Dear colleague,

Of the hydrogen atoms that leave your remote plasma source and flow along a tube of radius $R$ and length $L$ toward the ALD chamber, the fraction that survives is

$$\eta_0=\exp\left(-\frac{\gamma vL}{2Ru}\right),$$

where $\gamma$ is the wall recombination probability, $v$ the mean thermal speed of the atoms and $u$ the flow speed. Under the premises below, which include plug flow and loss only at the wall, the exponent is accurate when three dimensionless numbers are small, and the fraction itself when their products with the exponent are small too. I first obtain the formula from a balance of atoms with three simplifications. I then solve the same problem without them, which identifies the three numbers and gives you bounds on the error.

## Premises

1. **Flow.** The tube is straight and circular, with radial coordinate $r$ and axial coordinate $z$ increasing downstream. The state is steady, and the temperature $T$ and pressure $p$ are uniform. The gas moves along $z$ with the same speed $u>0$ at every point, which is what I mean by plug flow.

2. **Diffusion.** The atoms, of mass $m$ and number density $n(r,z)$, are dilute in a carrier gas, so their recombination changes neither the flow nor the temperature. The mean free path is taken to be short compared with $R$, and the atoms move relative to the carrier by Fick's law with a constant diffusion coefficient $D$.

3. **Source and outlet.** The plasma ends at $z=0$, where the density has the uniform value $n_0$. For $z>0$ no atoms are made or lost in the gas. The tube continues unchanged beyond the plane $z=L$ at which we count the atoms, and $n$ stays bounded far downstream.

4. **Wall.** An atom that strikes the wall is lost with probability $\gamma$, where $0<\gamma\le1$, and is otherwise returned to the gas. This probability is independent of position, density and atomic velocity. It counts atoms, so H₂ molecules form at half the rate at which atoms are lost.

5. **Velocities.** Everywhere up to the wall, the velocity distribution of the atoms is a Maxwellian at temperature $T$ multiplied by a factor linear in the velocity. The linear part carries the net flux.

The number of atoms that cross the plane $z$ per unit time has a convective and a diffusive part. I define the transmission $\eta$ by this total flow $F$:

$$F(z)=\int_0^R\left(un-D\frac{\partial n}{\partial z}\right)2\pi r\,dr,\qquad \eta=\frac{F(L)}{F(0)}. \tag{1}$$

## The loss at the wall

Write $\sigma^2=k_BT/m$, with $k_B$ the Boltzmann constant. In a Maxwellian each velocity component $c$ has the normalized distribution

$$g(c)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-c^2/2\sigma^2}.$$

By mean thermal speed I mean the average of the magnitude $s$ of the velocity over the Maxwellian:

$$v=\int_0^\infty s\,\frac{4\pi s^2e^{-s^2/2\sigma^2}}{(2\pi\sigma^2)^{3/2}}\,ds=\sqrt{\frac{8}{\pi}}\,\sigma=\sqrt{\frac{8k_BT}{\pi m}}. \tag{2}$$

Now let $c$ be the component directed toward the wall. In premise 5 the terms linear in the two tangential components are odd, and they vanish when we integrate over those components. What remains is the distribution $n\,g(c)\,(1+\bar c\,c/\sigma^2)$. I have written the coefficient so that the density is $n$ and the mean of $c$ is $\bar c$, which makes the net flux toward the wall $\Gamma=n\bar c$.

The atoms that strike the wall are those with $c>0$. Their flux is

$$\Gamma_+=n\int_0^\infty c\,g(c)\left(1+\frac{\bar c\,c}{\sigma^2}\right)dc=\frac{n\sigma}{\sqrt{2\pi}}+\frac{n\bar c}{2}=\frac{nv}{4}+\frac{\Gamma}{2}. \tag{3}$$

The second term uses the fact that half of the variance $\sigma^2$ comes from positive $c$, and the last step uses (2).

By premise 4 the net flux is the part of the incident flux that does not return, so $\Gamma=\gamma\Gamma_+$. Inserting (3) gives $\Gamma(1-\gamma/2)=\gamma nv/4$. The loss per unit wall area is therefore proportional to the density at the wall:

$$\Gamma=\kappa\,n(R,z),\qquad \kappa=\frac{\gamma v}{4\,(1-\gamma/2)}. \tag{4}$$

The coefficient $\kappa$ has the dimension of a speed.

## The balance of atoms and the exponential law

By premises 1 to 3 the atom flux, convective plus diffusive, has zero divergence in the gas. In cylindrical coordinates this reads

$$u\frac{\partial n}{\partial z}=D\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2n}{\partial z^2}\right]. \tag{5}$$

The carrier has no radial velocity, so diffusion must supply the whole wall loss (4). Together with the inlet condition this gives

$$-D\frac{\partial n}{\partial r}\bigg|_{r=R}=\kappa\,n(R,z),\qquad n(r,0)=n_0, \tag{6}$$

with $n$ regular on the axis.

Differentiate $F$ in (1) with respect to $z$ and use (5) to replace the integrand by the radial term. That term is a total derivative in $r$, and its boundary value follows from (6):

$$\frac{dF}{dz}=2\pi D\left[r\frac{\partial n}{\partial r}\right]_0^R=-2\pi R\,\kappa\,n(R,z). \tag{7}$$

The flow thus decreases by the wall loss per unit area times the perimeter. To close this equation I introduce the mean density $\bar n(z)$ over the cross section and make three simplifications:

- I replace $1-\gamma/2$ by 1, so that $\kappa=\gamma v/4$.
- I replace the density at the wall by $\bar n$.
- I drop the diffusive part of the flow, so that $F=\pi R^2u\,\bar n$.

Equation (7) then becomes

$$\pi R^2u\,\frac{d\bar n}{dz}=-2\pi R\,\frac{\gamma v}{4}\,\bar n,\qquad\text{or}\qquad \frac{d\ln\bar n}{dz}=-\frac{\gamma v}{2Ru}.$$

The right side is constant, and $F$ is proportional to $\bar n$. Integration from $0$ to $L$ gives the result

$$\boxed{\;\eta_0=e^{-X_0},\qquad X_0=\frac{\gamma vL}{2Ru}\;} \tag{8}$$

You can read the exponent as a product of three factors. The flux $\bar nv/4$ times the perimeter $2\pi R$, divided by the number of atoms per unit length $\pi R^2\bar n$, is the rate $v/2R$ at which one atom strikes the wall. The residence time is $L/u$. Their product $vL/2Ru$ is the number of wall collisions during a passage without loss, and $X_0$ is that number times $\gamma$.

## The solution without the simplifications

To find the conditions under which (8) holds, I return to (5) and (6). Define a loss rate $k$ and two dimensionless numbers:

$$k=\frac{2\kappa}{R},\qquad B=\frac{\kappa R}{D},\qquad \varepsilon=\frac{kD}{u^2}. \tag{9}$$

Since $B=kR^2/2D$, it is half the ratio of the radial diffusion time $R^2/D$ to the loss time $1/k$. The number $\varepsilon$ is the ratio of the axial diffusion length $D/u$ to the decay length $u/k$. From (4) and (8),

$$\frac{kL}{u}=\frac{X_0}{1-\gamma/2}. \tag{10}$$

Put $\rho=r/R$ and look for solutions of the form $\phi(\rho)\,e^{-qz}$. With a separation constant $\lambda^2$, equation (5) gives $(\rho\phi')'+\lambda^2\rho\phi=0$, and the wall condition becomes $\phi'(1)=-B\phi(1)$. Multiplying the radial equation by $\phi$ and integrating by parts gives

$$\lambda^2\int_0^1\rho\,\phi^2\,d\rho=\int_0^1\rho\,\phi'^2\,d\rho+B\,\phi(1)^2,$$

so $\lambda^2$ is positive. The solution regular on the axis is the Bessel function $J_0(\lambda\rho)$. Because $J_0'=-J_1$, the wall condition requires

$$\lambda J_1(\lambda)=B\,J_0(\lambda). \tag{11}$$

Call its positive roots $\lambda_1<\lambda_2<\dots$. By the Sturm–Liouville theorem the functions $J_0(\lambda_j\rho)$ are orthogonal and complete on $0\le\rho\le1$ with weight $\rho$.

For each root, the axial part of (5) gives

$$q_j\,(u+Dq_j)=\frac{D\lambda_j^2}{R^2}. \tag{12}$$

This quadratic has one positive and one negative solution. The negative one makes $n$ grow without bound downstream and is excluded by premise 3. We are left with

$$q_j=\frac{\sqrt{u^2+4D^2\lambda_j^2/R^2}-u}{2D}, \tag{13}$$

which increases with $j$. The density is a sum of these modes,

$$n(r,z)=n_0\sum_j a_j\,J_0(\lambda_j\rho)\,e^{-q_jz},$$

and the inlet condition demands $\sum_ja_jJ_0(\lambda_j\rho)=1$. The coefficients follow from orthogonality and two Bessel integrals, in which I eliminate $J_1$ by (11):

$$\int_0^1\rho\,J_0(\lambda_j\rho)\,d\rho=\frac{J_1(\lambda_j)}{\lambda_j}=\frac{B\,J_0(\lambda_j)}{\lambda_j^2},$$

$$\int_0^1\rho\,J_0^2(\lambda_j\rho)\,d\rho=\frac{J_0^2(\lambda_j)+J_1^2(\lambda_j)}{2}=\frac{\lambda_j^2+B^2}{2\lambda_j^2}\,J_0^2(\lambda_j).$$

The coefficient $a_j$ is the first integral divided by the second. The contribution $w_j$ of mode $j$ to the mean inlet density, in units of $n_0$, is $2a_j$ times the first integral. Hence

$$a_j=\frac{2B}{(\lambda_j^2+B^2)\,J_0(\lambda_j)},\qquad w_j=\frac{4B^2}{\lambda_j^2\,(\lambda_j^2+B^2)}. \tag{14}$$

I need three sum rules for these positive weights. The first comes from averaging the inlet condition over the cross section. The second comes from setting $\rho=1$ in it, which is allowed because the Dini series of a smooth function, built on the roots of (11), converges to that function at the wall. The third is the second multiplied by $2B$:

$$\sum_jw_j=1,\qquad \sum_j\frac{2B}{\lambda_j^2+B^2}=1,\qquad \sum_jw_j\lambda_j^2=2B. \tag{15}$$

Inserting the mode sum into (1) gives

$$F(z)=\pi R^2n_0\sum_jw_j\,(u+Dq_j)\,e^{-q_jz}.$$

This sum converges at $z=0$, because (12) gives $Dq_j<D^2\lambda_j^2/uR^2$ and the sums in (15) are finite. The transmission under premises 1 to 5 is therefore

$$\eta=\sum_jP_j\,e^{-q_jL},\qquad P_j=\frac{w_j\,(u+Dq_j)}{\sum_iw_i\,(u+Dq_i)}. \tag{16}$$

The $P_j$ are positive and add up to one, so $\eta$ is a weighted mean of exponentials.

## Bounds on the transmission

**From below.** The exponential is convex, so Jensen's inequality gives $\eta\ge\exp(-L\sum_jP_jq_j)$. To evaluate the mean decay constant, use (12) in the numerator and then the third sum rule:

$$\sum_jP_jq_j=\frac{(D/R^2)\sum_jw_j\lambda_j^2}{\sum_jw_j\,(u+Dq_j)}=\frac{k}{u+D\sum_jw_jq_j}<\frac ku.$$

It follows that $\eta>e^{-kL/u}$.

**From above.** Since $q_1$ is the smallest decay constant, (16) gives $\eta\le e^{-q_1L}$, and we need a lower bound on $q_1$. The first and third sum rules say that $2B$ is a weighted mean of the $\lambda_j^2$, so it exceeds the smallest of them. In the second sum rule all terms are positive, so the first term is less than one. These two statements give

$$2B\,(1-B/2)<\lambda_1^2<2B. \tag{17}$$

The right inequality and (12) give $q_1<2BD/uR^2=k/u$, and hence $u+Dq_1<u(1+\varepsilon)$. Putting this and the left inequality back into (12), we find

$$q_1=\frac{D\lambda_1^2/R^2}{u+Dq_1}>\frac ku\,\frac{1-B/2}{1+\varepsilon}.$$

**Both together.** Take logarithms of the two bounds on $\eta$ and express $kL/u$ by (10). For every length $L>0$,

$$\frac{1-B/2}{(1+\varepsilon)(1-\gamma/2)}<\frac{-\ln\eta}{X_0}<\frac{1}{1-\gamma/2}. \tag{18}$$

Both outer expressions tend to one as $\gamma$, $B$ and $\varepsilon$ tend to zero. This proves that (8) gives the exponent with a small relative error, whatever the length, when premises 1 to 5 hold and

$$\gamma\ll1,\qquad B\simeq\frac{\gamma vR}{4D}\ll1,\qquad \varepsilon\simeq\frac{\gamma vD}{2Ru^2}\ll1. \tag{19}$$

For the transmission itself, (18) bounds $|\ln(\eta/\eta_0)|$ by $X_0$ times a quantity of first order in these three numbers. The relative error of $\eta_0$ is therefore small if their products with $X_0$ are small as well.

The last two conditions in (19) restrict $D$ from opposite sides: diffusion has to be fast across the tube and slow along it. From (9), their product is $B\varepsilon=2\kappa^2/u^2$, which does not contain $D$. To satisfy both you therefore need $\gamma v/4\ll u$, a comparison of the wall loss with the flow speed that $\gamma\ll1$ does not imply.

The restriction of $D$ from both sides shows in the ratio $-\ln\eta/X_0$, plotted here against $D$ from the mode sum (16), with its bounds (18), for H atoms at $T$ = 300 K with $u$ = 10 m/s, $R$ = 2 cm, $L$ = 40 cm and an assumed $\gamma$ = 0.0005. The exponential law (8) corresponds to a ratio of one, which on this scale coincides with the upper bound. The mode sum comes close to it only at intermediate $D$, and falls away at small $D$, where $B$ grows, and at large $D$, where $\varepsilon$ grows.

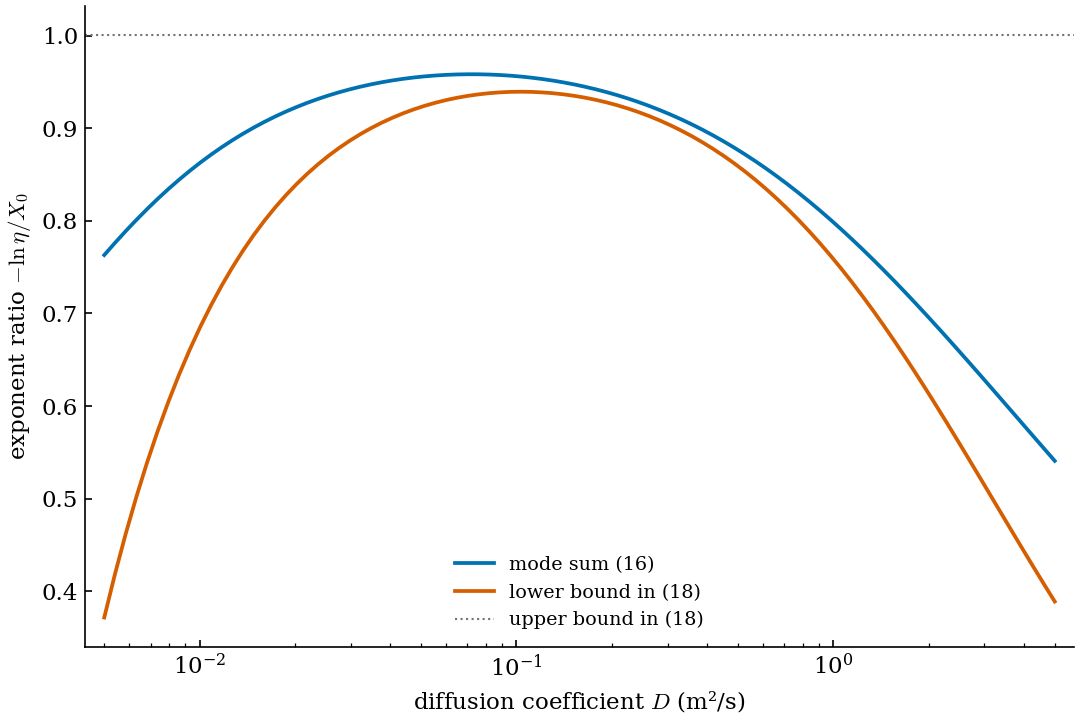

## The leading corrections

Far downstream the first mode dominates (16), and the slope of $\ln F$ against $z$ tends to $-q_1$. By (17), $\lambda_1$ is small when $B$ is small. We may then use the series $J_0=1-\lambda^2/4+\dots$ and $J_1=\lambda/2-\lambda^3/16+\dots$ in (11), and invert:

$$B=\frac{\lambda_1^2}{2}+\frac{\lambda_1^4}{16}+\dots,\qquad \lambda_1^2=2B\left(1-\frac B4+\dots\right).$$

Equation (12) can be written $q_1=(k/u)(\lambda_1^2/2B)/(1+Dq_1/u)$, and to first order $Dq_1/u=\varepsilon$. With (10), and up to terms of second order in the three small numbers,

$$q_1L=X_0\left(1+\frac\gamma2-\frac B4-\varepsilon\right). \tag{20}$$

Each correction undoes one of my three simplifications. The term $\gamma/2$ increases the loss, because the drift toward the wall adds to the incident flux in (3). The term $B/4$ decreases it, because in the first mode the ratio of the wall density to the mean density is $\lambda_1^2/2B$, which is less than one. The term $\varepsilon$ also decreases it, because diffusion down the axial gradient carries the atoms forward at the effective speed $u+Dq_1$.

## Two consequences for your measurements

The effect of the radius depends on what you hold fixed. At fixed $u$, the exponent in (8) varies as $1/R$, and a wider tube transmits more. If you fix the pressure and the throughput $Q=p\,\pi R^2u$, eliminating $u$ gives

$$X_0=\frac{\pi\gamma v\,pRL}{2Q}.$$

Within the conditions (19), the narrower tube then transmits more: its residence time falls as $R^2$, while its wall collision rate rises as $1/R$.

If you measure the downstream decay constant $q_1$ and interpret it by (8), you obtain the apparent probability $\gamma_{\rm app}=2Ruq_1/v$. By (20), it differs from $\gamma$ by the factor $1+\gamma/2-B/4-\varepsilon$ to first order. If the flow is plug flow (premise 1), premises 2 to 5 hold as well, and you know $D$, you can avoid this bias by reading (12), (11), (9) and (4) backward:

$$\lambda_1^2=\frac{R^2q_1(u+Dq_1)}{D},\qquad \kappa=\frac DR\,\frac{\lambda_1J_1(\lambda_1)}{J_0(\lambda_1)},\qquad \gamma=\frac{4\kappa}{v+2\kappa}.$$

## Hydrogen atoms in a quartz tube

Take H atoms of mass 1.008 amu, dilute in argon at 300 K, flowing at 10 m/s through a quartz tube of radius 2 cm and length 40 cm. I assume a recombination probability $\gamma$ = 0.0005 for the wall and a diffusion coefficient $D$ = 0.15 m²/s for the gas. Both are round parameters of a model, so the numbers that follow belong to that model and are not measured properties of quartz.

Equation (2) gives $v$ = 2510 m/s. The residence time is 40 ms, during which an atom that is not lost strikes the wall about 2500 times. The exponent in (8) is then $X_0$ = 1.255, and the transmission is $\eta_0$ = 0.285. According to (8), the flow of atoms halves every 22.1 cm.

For the conditions (19), we have $\kappa$ = 0.314 m/s and $k$ = 31.4 s⁻¹, which give $B$ = 0.0418 and $\varepsilon$ = 0.0471. The first root of (11) is $\lambda_1$ = 0.2878, and (13) gives $q_1L$ = 1.189. I evaluate (16) with the first four modes, the last of which changes the result by a relative amount of 5 × 10⁻⁶.

| Calculation | Transmission |
|---|---|
| Exponential law (8) | 0.2850 |
| Lower bound from (18) | 0.2850 |
| Mode sum (16) | 0.3044 |
| $e^{-q_1L}$ with the first-order exponent (20) | 0.3063 |
| Upper bound from (18) | 0.3092 |

The mode sum lies between the bounds and exceeds the exponential law by 6.8 percent of the latter. Axial diffusion is the largest of the three corrections in (20): $\varepsilon$ = 0.0471, against $B/4$ = 0.0105 and $\gamma/2$ = 2.5 × 10⁻⁴. A decay constant measured in this model tube and interpreted by (8) would give you a recombination probability 5.2 percent below the assumed one. Of the atoms that enter the tube, 30.4 percent reach its end, where the exponential law predicts 28.5 percent.